Recovering a wall rate constant and a diffusivity from dichlorosilane depletion in a flat channel

QUESTION

I have output from a steady calculation for dilute SiH₂Cl₂ in H₂ at reduced pressure, but not its input parameters. The numbers were made for this exercise and rounded as data are.

The channel is isothermal and flat. Its floor consumes SiH₂Cl₂ with flux k × (concentration at the floor), and its ceiling is inert. The flow is parabolic, the gas properties are constant, and axial diffusion is left out. I know the ratio r of the flow-weighted mean concentration at a downstream station to that at an upstream station, for two channel heights H:

H = 1 cm:   r = 0.6127
H = 3 cm:   r = 0.6246

The stations are L = 100 cm apart, and both lie where only the slowest-decaying profile remains. The mean velocity U was adjusted so that q = UH = 500 cm²/s in both runs. Each r may be off by up to ε = 0.0001 either way; H, L and q are exact.

Can I get both k and the diffusivity D from this, and how well?

ANSWER

Yes. Depletion depends mainly on k, while its change with H carries D.

1. The effective rate constant

Let y be the distance from the floor, η = y/H, w(η) = 6η(1 − η) and Da = kH/D. The velocity is Uw. Write ⟨X⟩ for the integral of wX from η = 0 to 1, so that ⟨1⟩ = 1 and the flow-weighted mean concentration is c_b = ⟨c⟩.

The species balance is

Uw ∂c/∂x = D ∂²c/∂y².

Integrated over the height, it gives

q dc_b/dx = −k c(x,0) = −k_eff c_b,   with k_eff = k c(x,0)/c_b.

For the slowest profile, c is proportional to φ(η) exp(−k_eff x/q). With φ(0) = 1, we have k_eff/k = 1/⟨φ⟩ and

φ″ = −Da (k_eff/k) wφ,   φ′(0) = Da,   φ′(1) = 0.

For Da ≪ 1, put φ = 1 + Da f + Da² g + … At first order, f″ = −w with f(0) = 0 and f′(0) = 1, hence

f = η − η³ + η⁴/2,   ⟨f⟩ = 13/35.

Therefore

k_eff = k[1 − (13/35)Da + O(Da²)].

To the same order, the reciprocal has k and D in separate terms:

1/k_eff = 1/k + (13/35)H/D.

2. The inversion

Between the stations, S = −ln r = k_eff L/q. Each run therefore gives R = 1/k_eff = L/(qS):

H = 1 cm:   R₁ = 0.40826 s/cm
H = 3 cm:   R₂ = 0.42495 s/cm

The slope of R against H gives D, and the intercept gives k:

D = (13/35)(H₂ − H₁)/(R₂ − R₁) = 44.5 cm²/s

k = (H₂ − H₁)/(H₂R₁ − H₁R₂) = 2.5005 cm/s

The corresponding Da values are 0.056 and 0.17.

3. How data errors carry through

Differentiating R = L/(qS) with S = −ln r gives

δR = G δr,   G = R/(rS).

The largest errors come from adding the magnitudes of both contributions. To first order in ε,

|δD|/D ≤ ε(G₁ + G₂)/(R₂ − R₁) = 1.7 %

|δk|/k ≤ ε(H₂G₁ + H₁G₂)/(H₂R₁ − H₁R₂) = 0.069 %

So the data give

D = 44.5 ± 0.7 cm²/s
k = 2.5005 ± 0.0017 cm/s

These are bounds, not standard deviations. D has the larger relative bound: its denominator is the small difference R₂ − R₁. The two worst cases also differ in sign. Lowering r₁ and raising r₂ steepens the line and lowers D; raising r₁ and lowering r₂ raises the intercept and lowers k.

The pairs of k and D allowed by both runs fill a narrow four-sided region that slopes downward, so a larger k goes with a smaller D. Its edges are the first-order relation D = (13/35)H/(R − 1/k) for H₁ = 1 cm and H₂ = 3 cm, each drawn with r shifted by ε = 0.0001 down and up, at fixed L = 100 cm and q = 500 cm²/s. The point marks the pair inferred from the unshifted data.

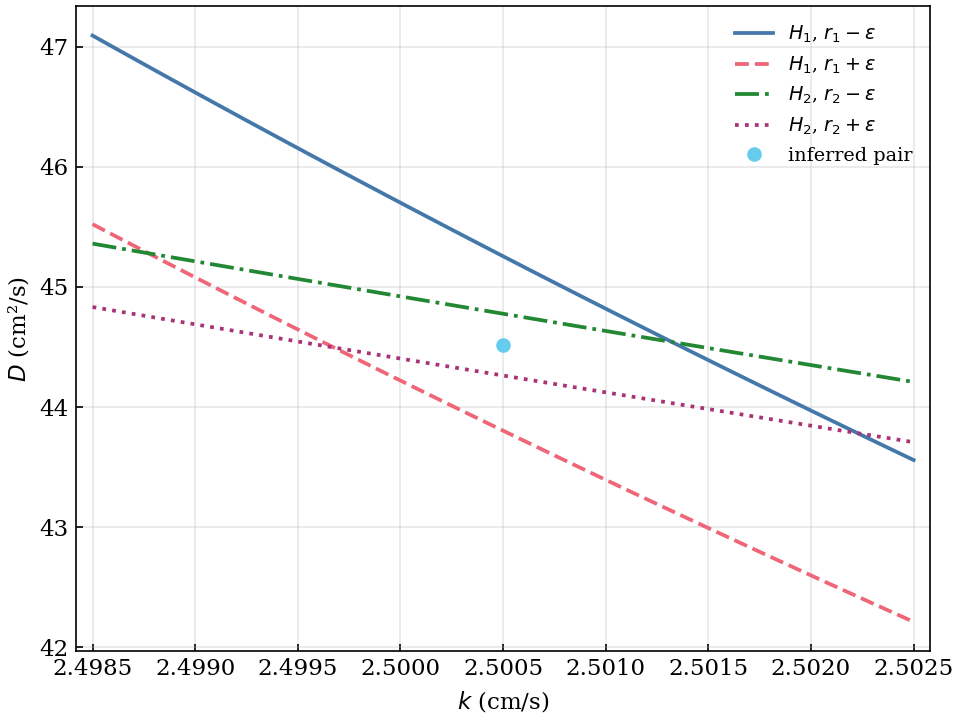

4. Does the dropped Da² term matter?

At second order,

g″ = −w(f − 13/35),   g(0) = g′(0) = 0.

Then g′(1) = 0, because ⟨f − 13/35⟩ = 0. Using w = −f″ and integrating by parts twice,

⟨g⟩ = ⟨f²⟩ − (13/35)² = v = 0.0138.

Since k/k_eff = ⟨φ⟩, the next term in R is v kH²/D². A straight line through two such points has its slope multiplied by 1 + b, where

b = v k(H₁ + H₂)/[(13/35)D].

With the inferred values, b = 0.83 %, so the linear inversion makes D too low by about this fraction. The intercept falls by v kH₁H₂/D², which makes k too high by about the fraction v Da₁Da₂ = 0.013 %. Both shifts are smaller than the corresponding data bounds, but they are separate from them and add to the error budget.